# Maximum principle and comparison bounds for heat conduction

A heated body with cooled walls has a hottest point, and its temperature can be bounded without solving the heat equation. The bound needs the heating rate, the conductivity and a simple shape that encloses the body. This page derives the maximum principle, turns it into a comparison theorem, and applies that theorem to a semiconductor crystal that absorbs light uniformly.

## 1. Premises and conventions

Cartesian coordinates $x_1,x_2,x_3$ are used, $\partial_i$ means $\partial/\partial x_i$, and repeated indices $i,j$ are summed from 1 to 3.

The body occupies a bounded open region $\Omega$ with boundary $\partial\Omega$ and closure $\bar\Omega=\Omega\cup\partial\Omega$. It is observed for times $0\le t\le\tau$. Two sets of points in space and time are needed:

- the interior set $Q$: all $(x,t)$ with $x$ in $\Omega$ and $0<t\le\tau$;
- the parabolic boundary $\Gamma$: all $(x,t)$ with either $t=0$ and $x$ in $\bar\Omega$, or $x$ on $\partial\Omega$ and $0\le t\le\tau$.

Together they make up the closed set $\bar Q=\bar\Omega\times[0,\tau]$. The final time $t=\tau$ at interior points belongs to $Q$, not to $\Gamma$.

Energy conservation with Fourier's law $J_i=-k_{ij}\partial_jT$ gives

$$C\,\partial_tT-\partial_i(k_{ij}\partial_jT)=q ,$$

where $C$ is the heat capacity per volume and $q$ the heat released per volume and time. The left side is abbreviated as $\mathcal L T$. The premises are:

1. $C>0$, and $C$ does not depend on $T$.
2. $k_{ij}$ is symmetric, positive definite, continuously differentiable in $x$, and independent of $T$ and $t$.
3. $T$ is continuous on $\bar Q$. In $Q$ it has a time derivative and continuous second derivatives in space. At $t=\tau$ the time derivative is the one taken from earlier times.

By premises 1 and 2 the operator $\mathcal L$ is linear.

## 2. What happens at an interior maximum

Let $w$ be a function with the smoothness of premise 3, and suppose that its largest value on $\bar Q$ is taken at a point $(x_0,t_0)$ of $Q$. Three facts follow.

**Time derivative.** For $t<t_0$ we have $w(x_0,t)\le w(x_0,t_0)$, so

$$\frac{w(x_0,t_0)-w(x_0,t)}{t_0-t}\ge0 .$$

Letting $t\to t_0$ gives $\partial_tw\ge0$. This argument uses earlier times alone, so it also covers $t_0=\tau$.

**Gradient.** At fixed $t_0$, the point $x_0$ is an interior maximum in space. Hence $\partial_jw=0$ there.

**Second derivatives.** For the same reason the matrix $H_{ij}=\partial_i\partial_jw$ satisfies $e_iH_{ij}e_j\le0$ for every vector $e$.

The conduction term contains the product of two matrices, so their signs have to be combined. Since $k_{ij}$ is symmetric, it has orthonormal eigenvectors $e^{(1)},e^{(2)},e^{(3)}$ with eigenvalues $\kappa_1,\kappa_2,\kappa_3$, which are positive by premise 2. Then

$$k_{ij}=\sum_{a=1}^3\kappa_a\,e^{(a)}_ie^{(a)}_j ,\qquad k_{ij}H_{ij}=\sum_{a=1}^3\kappa_a\,e^{(a)}_iH_{ij}e^{(a)}_j\le0 .$$

Now expand the divergence by the product rule:

$$\partial_i(k_{ij}\partial_jw)=k_{ij}\,\partial_i\partial_jw+(\partial_ik_{ij})\,\partial_jw .$$

At $(x_0,t_0)$ the first term is at most zero and the second vanishes with the gradient. Together with $C\,\partial_tw\ge0$ this gives

$$\mathcal L w\ge0\quad\text{at an interior maximum.}\tag{1}$$

## 3. The maximum principle

**Theorem.** If $\mathcal L T\le0$ in $Q$, then the maximum of $T$ over $\bar Q$ is taken on $\Gamma$, that is, at $t=0$ or on the boundary of the body.

**Proof.** Statement (1) does not yet contradict $\mathcal LT\le0$, because both allow equality. A small tilt in time removes the equality. Choose a constant $\varepsilon>0$, in kelvin per second, and set

$$w=T-\varepsilon t .$$

The added term has no spatial derivatives, so

$$\mathcal L w=\mathcal L T-\varepsilon C\le-\varepsilon C<0\quad\text{in }Q .$$

The continuous function $w$ has a maximum on the closed and bounded set $\bar Q$. If that maximum were taken at a point of $Q$, (1) would require $\mathcal Lw\ge0$ there, which is a contradiction. It is therefore taken on $\Gamma$. Since $w\le T$, every point of $\bar Q$ satisfies

$$T=w+\varepsilon t\le\max_\Gamma w+\varepsilon\tau\le\max_\Gamma T+\varepsilon\tau .$$

The left side does not depend on $\varepsilon$. Letting $\varepsilon\to0$ gives $T\le\max_\Gamma T$. $\square$

The theorem says where the maximum value is found. It does not exclude that the same value also occurs inside: a constant temperature takes its maximum everywhere.

Applied to $-T$, the theorem gives the minimum principle: if $\mathcal LT\ge0$ in $Q$, the minimum of $T$ is taken on $\Gamma$.

## 4. The comparison theorem

With a heat source, $\mathcal LT=q>0$ and the maximum principle does not apply to $T$ itself. It applies to a difference.

**Theorem.** Let $T$ and $v$ both have the smoothness of premise 3. If $\mathcal LT\le\mathcal Lv$ in $Q$ and $T\le v$ on $\Gamma$, then $T\le v$ on all of $\bar Q$.

**Proof.** Let $u=T-v$. By linearity $\mathcal Lu=\mathcal LT-\mathcal Lv\le0$. The maximum principle gives $u\le\max_\Gamma u\le0$. $\square$

The function $v$ is called a barrier. It need not solve the heat problem of the body. It has to be heated at least as strongly and to lie at least as high on $\Gamma$.

## 5. Upper bounds from enclosing shapes

From here on $k_{ij}$ is also constant in space. The wall is held at the fixed temperature $T_w$, the source satisfies $q\le g$ with a constant $g>0$, and the body starts no hotter than its wall: $T(x,0)\le T_w$.

### One barrier for three shapes

A slab confines the body in one direction, a circular cylinder in two, and a ball in three. All three are treated together. Choose $d$ orthonormal vectors $n^{(1)},\dots,n^{(d)}$ with $d=1$, $2$ or $3$, and define

$$P_{ij}=\sum_{a=1}^d n^{(a)}_in^{(a)}_j .$$

For a centre $c$, the squared distance from $c$ measured in these $d$ directions is

$$s^2=P_{ij}(x_i-c_i)(x_j-c_j) .$$

Suppose $s\le R$ throughout $\bar\Omega$. For $d=3$ the body lies in a ball of radius $R$, for $d=2$ in a cylinder of radius $R$, and for $d=1$ in a slab of width $L=2R$.

Try the time-independent barrier

$$v=T_w+A\,(R^2-s^2),\qquad A>0 .$$

Since $P_{ij}$ is symmetric, $\partial_i\partial_js^2=2P_{ij}$. With constant $k_{ij}$ this gives

$$\mathcal Lv=-k_{ij}\partial_i\partial_jv=2k_{ij}P_{ij}\,A .$$

The factor $k_{ij}P_{ij}=\sum_a n^{(a)}_ik_{ij}n^{(a)}_j$ is positive because $k_{ij}$ is positive definite. The choice

$$A=\frac{g}{2k_{ij}P_{ij}}$$

makes $\mathcal Lv=g\ge q=\mathcal LT$.

The condition on $\Gamma$ remains to be checked. Since $s\le R$ in $\bar\Omega$, we have $v\ge T_w$ there. On the wall $T=T_w\le v$, and at $t=0$ we have $T\le T_w\le v$. The comparison theorem therefore gives, at every point and time,

$$T(x,t)-T_w\le\frac{g\,(R^2-s^2)}{2k_{ij}P_{ij}}\le\frac{gR^2}{2k_{ij}P_{ij}} .\tag{2}$$

### Isotropic conductivity

For $k_{ij}=k\delta_{ij}$ we have $k_{ij}P_{ij}=kP_{ii}=kd$. Writing $\Delta T_{\max}$ for the largest value of $T-T_w$, (2) becomes

$$\Delta T_{\max}\le\frac{gR^2}{2dk} .$$

| Enclosing shape | $d$ | Bound on $\Delta T_{\max}$ |
|---|---|---|
| slab of width $L=2R$ | 1 | $gL^2/(8k)$ |
| cylinder of radius $R$ | 2 | $gR^2/(4k)$ |
| ball of radius $R$ | 3 | $gR^2/(6k)$ |

The heat capacity does not appear, because the barrier does not depend on time. The duration $\tau$ does not appear either, so the bounds hold for heating of any length.

### A body that starts hotter than its wall

The initial condition matters. If $T(x,0)\le T_w+\theta_0$ with a constant $\theta_0>0$, the barrier $v+\theta_0$ has the same $\mathcal L(v+\theta_0)=g$ and lies above $T$ on $\Gamma$. Each bound on $\Delta T_{\max}$ is then increased by $\theta_0$.

### Which shape to choose for a cuboid

Let the body be a cuboid, and let the $d$ directions point along $d$ of its edges, of lengths $\ell_1,\dots,\ell_d$. Measured from the centre, the largest $s^2$ is reached at a corner, so $R^2=(\ell_1^2+\dots+\ell_d^2)/4$ and

$$\Delta T_{\max}\le\frac{g}{8k}\,\frac{\ell_1^2+\dots+\ell_d^2}{d} .\tag{3}$$

The last factor is the mean of the squared edges that were chosen. A mean is at least as large as the smallest squared edge of the cuboid. Among the bounds (3), the slab across the shortest edge therefore gives the lowest. For a cube all of them coincide.

## 6. Steady fields: lower bound and sharpness

An upper bound alone does not tell how far the true temperature lies below it. A lower bound for the steady state answers this. In this section $k_{ij}=k\delta_{ij}$, the source is uniform, $q=g$, and $T_s(x)$ is the steady temperature. It is continuous on $\bar\Omega$, twice continuously differentiable in $\Omega$, equal to $T_w$ on $\partial\Omega$, and satisfies $-k\,\partial_i\partial_iT_s=g$.

### Steady comparison

For a time-independent function, $\Gamma$ contains the whole body at $t=0$, so the theorem of section 3 says nothing new. A separate tilt in space is needed.

Let $D$ be a bounded open region, let $u$ be continuous on $\bar D$ and twice continuously differentiable in $D$, and let $-k\,\partial_i\partial_iu\le0$ in $D$. Set $w=u+\eta x_ix_i$ with a constant $\eta>0$. Since $\partial_i\partial_i(x_jx_j)=6$,

$$-k\,\partial_i\partial_iw\le-6\eta k<0 .$$

At an interior maximum of $w$ the second derivatives would give $-k\,\partial_i\partial_iw\ge0$. The maximum of $w$ is therefore on $\partial D$, and

$$u\le w\le\max_{\partial D}u+\eta\max_{\bar D}x_ix_i .$$

Letting $\eta\to0$ gives $u\le\max_{\partial D}u$. Applied to a difference, this yields the steady comparison: if $-k\,\partial_i\partial_iu_1\le-k\,\partial_i\partial_iu_2$ in $D$ and $u_1\le u_2$ on $\partial D$, then $u_1\le u_2$ in $D$.

With $u_1=T_s$ and $u_2=v$ from section 5, it shows that the bounds in the table also hold for $T_s$. With $u_1=T_w$ and $u_2=T_s$, it shows that $T_s\ge T_w$.

### An ellipsoid inside the body

Let $E$ be an open ellipsoid contained in $\Omega$, with semi-axes $a_1,a_2,a_3$ along the coordinate axes and its centre at the origin. Define

$$v_E=T_w+\frac{g}{2k}\,\frac{1-x_1^2/a_1^2-x_2^2/a_2^2-x_3^2/a_3^2}{1/a_1^2+1/a_2^2+1/a_3^2} .$$

The second derivatives of the numerator add up to $-2(1/a_1^2+1/a_2^2+1/a_3^2)$, so $-k\,\partial_i\partial_iv_E=g$. On $\partial E$ the numerator vanishes, and $v_E=T_w\le T_s$. The steady comparison in $D=E$ gives $v_E\le T_s$. At the centre this reads

$$T_s(0)-T_w\ge\frac{g}{2k}\,\frac{1}{1/a_1^2+1/a_2^2+1/a_3^2} .\tag{4}$$

### The constants cannot be lowered

If the body is itself the ellipsoid, $v_E$ is its steady temperature, and (4) holds with equality. Three choices of semi-axes test the table:

- $a_1=a_2=a_3=R$ gives $gR^2/(6k)$, the ball bound.
- $a_1=a_2=R$ and $a_3\to\infty$ gives $gR^2/(4k)$, the cylinder bound.
- $a_1=L/2$ and $a_2=a_3\to\infty$ gives $gL^2/(8k)$, the slab bound.

In the first case the bound is attained, and in the other two it is approached. No smaller constant would serve for the steady states of all bodies inside the given shape.

### Heating up from the wall temperature

A body that starts at $T_w$ stays below its steady field. Indeed $T_s$ is an admissible barrier: $\mathcal LT_s=g$, and $T\le T_s$ on $\Gamma$ because $T_s\ge T_w$. Hence $T(x,t)\le T_s(x)$ at all times.

## 7. Illustration: a semiconductor crystal absorbing light

Consider a model semiconductor crystal, a cuboid of 2 mm × 2 mm × 1 mm, whose six faces are held at $T_w$. It starts at $T_w$ and is then illuminated. The light intensity $I$ is taken as uniform inside the crystal, and all absorbed light becomes heat where it is absorbed. With absorption coefficient $\alpha$ the source is then uniform:

$$g=\alpha I .$$

The parameters are assumed: $k=$ 100 W/(m K), isotropic and constant, $\alpha=$ 0.1 cm⁻¹, and $I=$ 10⁴ W/cm². They give $g=$ 1000 W/cm³.

**Upper bounds.** The slab has the width of the short edge, $L=$ 1 mm. The cylinder has its axis along a long edge and radius 1.12 mm. The ball through the corners has radius 1.50 mm.

| Enclosing shape | Bound on $\Delta T_{\max}$ in K |
|---|---|
| slab | 1.25 |
| cylinder | 3.12 |
| ball | 3.75 |

The slab gives the lowest value, as (3) requires. At no time does any point of the model crystal exceed its wall temperature by more than 1.25 K.

**Lower bound.** The largest ellipsoid aligned with the edges has the half-edges as semi-axes. By (4), the steady temperature at the centre exceeds $T_w$ by at least 0.833 K.

The largest steady temperature rise of the model crystal therefore lies between 0.833 K and 1.25 K. The two limits differ by a factor of 1.50, and both follow from the edges, $k$ and $g$ without a solution of the heat equation for the cuboid.

The three upper bounds meet when the crystal is a cube, and for every flatter crystal the slab gives the lowest of them. The gap between the slab bound and the lower bound from the ellipsoid narrows as the crystal gets thinner. The bounds are plotted against the short edge, with the two long edges fixed at 2 mm, $k=$ 100 W/(m K) and $g=$ 1000 W/cm³.

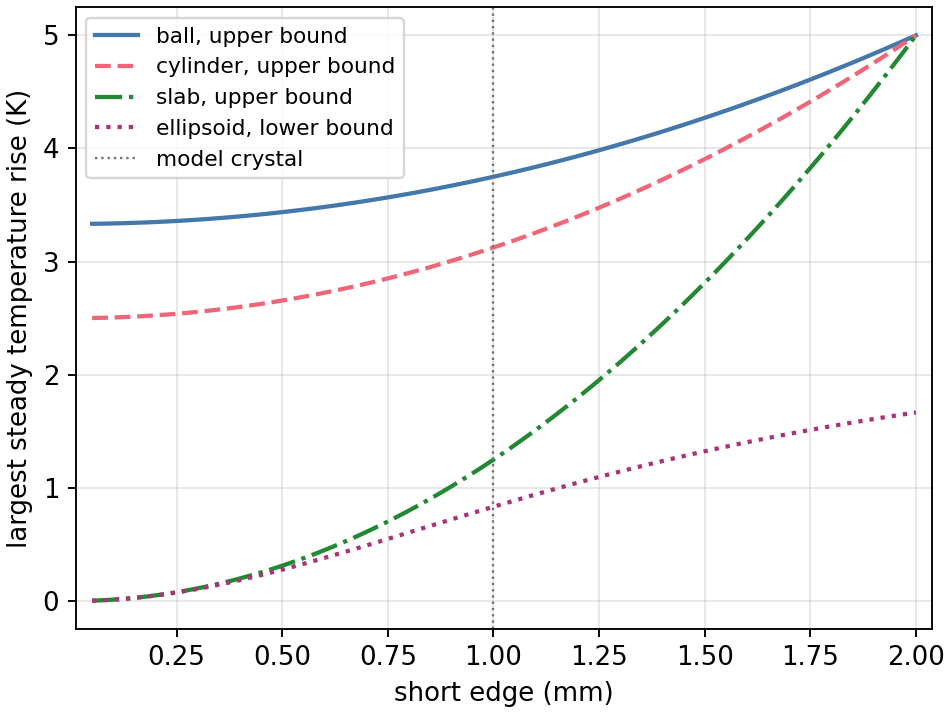

